\section*{Silicide or nitride: how a titanium film divides}

A titanium film of thickness $h$ lies on silicon and is annealed in ammonia at constant temperature. Silicide consumes the metal from below and nitride consumes it from above. All depths are measured as thickness of original metal, not of product. The model has three premises: both reactions start at $t=0$, both are parabolic until the fronts meet, and reacted titanium stays in its compound. The consumed depths are then
\begin{equation}
x_S=a_S\sqrt{t},\qquad x_N=a_N\sqrt{t}.
\end{equation}
The metal is used up when $x_S+x_N=h$, which gives
\begin{equation}
t_c=\frac{h^2}{(a_S+a_N)^2},\qquad
f=\frac{x_S(t_c)}{h}=\frac{a_S}{a_S+a_N},
\end{equation}
where $f$ is the final fraction of the metal in silicide.

\subsection*{Dimensional analysis}

The coefficients $a_S$ and $a_N$ have dimension length/time$^{1/2}$, and $h$ is a length. These three quantities form one independent dimensionless group, $\rho=a_N/a_S$. The final split therefore cannot depend on $h$. A finite anneal time $t$ adds a second group, $\beta=h/(a_S\sqrt{t})$. Growth stops at the earlier of $t$ and $t_c$, so the fraction of the original metal in silicide is
\begin{equation}
\phi_S=\frac{1}{\max(1+\rho,\;\beta)},\qquad \phi_N=\rho\,\phi_S .
\end{equation}

\subsection*{Regimes and crossovers}

\textbf{Thickness and time.} The corner $\beta=1+\rho$ lies at $t=t_c$ or, for fixed $t$, at
\begin{equation}
h_c=(a_S+a_N)\sqrt{t}.
\end{equation}
For $h>h_c$ metal remains and $\phi_S=a_S\sqrt{t}/h$. For $h\le h_c$, $\phi_S=f$. Within the model both forms hold up to the corner without correction terms.

\textbf{Rate coefficients.} While metal remains, $\phi_S$ is proportional to $a_S$ and independent of $a_N$. After full consumption, expanding $f=1/(1+\rho)$ gives
\begin{equation}
f\simeq
\begin{cases}
1-\rho, & a_N\ll a_S,\\[2pt]
\rho^{-1}-\rho^{-2}, & a_N\gg a_S,
\end{cases}
\qquad
t_c\simeq
\begin{cases}
(h/a_S)^2(1-2\rho), & a_N\ll a_S,\\[2pt]
(h/a_N)^2(1-2/\rho), & a_N\gg a_S.
\end{cases}
\end{equation}
The leading terms of $f$, namely $1$ and $1/\rho$, meet at $\rho=1$, where $f=1/2$. The sensitivity
\begin{equation}
\frac{df}{d\ln\rho}=-f(1-f)
\end{equation}
has its largest magnitude, $1/4$, at this same point.

\subsection*{Numbers for a contact liner}

Take assumed coefficients $a_S^2=4\ \mathrm{nm^2/s}$ and $a_N^2=1\ \mathrm{nm^2/s}$, and an anneal of 30 s. Then $\rho=0.500$, $f=0.667$ and $h_c=16.4$ nm. Two model films lie on opposite sides of this corner:

\begin{center}
\begin{tabular}{ccccc}
$h$ (nm) & $t_c$ (s) & $\phi_S$ & $\phi_N$ & metal left\\
\hline
10 & 11.1 & 0.667 & 0.333 & 0\\
20 & 44.4 & 0.548 & 0.274 & 0.178
\end{tabular}
\end{center}

Extending the anneal of the thicker film to its $t_c$ raises its silicide fraction to the same $f$ as in the thinner film. Annealing longer still leaves the split unchanged. To reach a different target $f$, the process must change the coefficient ratio to
\begin{equation}
\frac{a_N}{a_S}=\frac{1-f}{f}.
\end{equation}

Both compound fractions are flat up to $h_c=16.4$ nm and fall as $1/h$ beyond it, where unreacted metal appears. The curves give the division of the original metal against film thickness after an anneal of 30 s, with $a_S^2=4\ \mathrm{nm^2/s}$ and $a_N^2=1\ \mathrm{nm^2/s}$ held fixed.

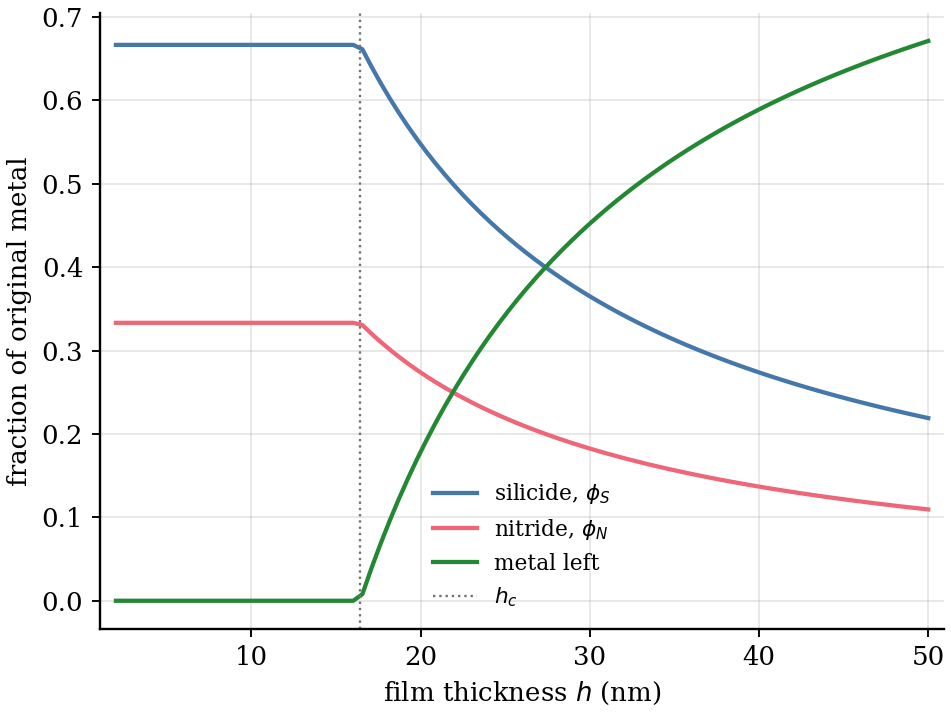

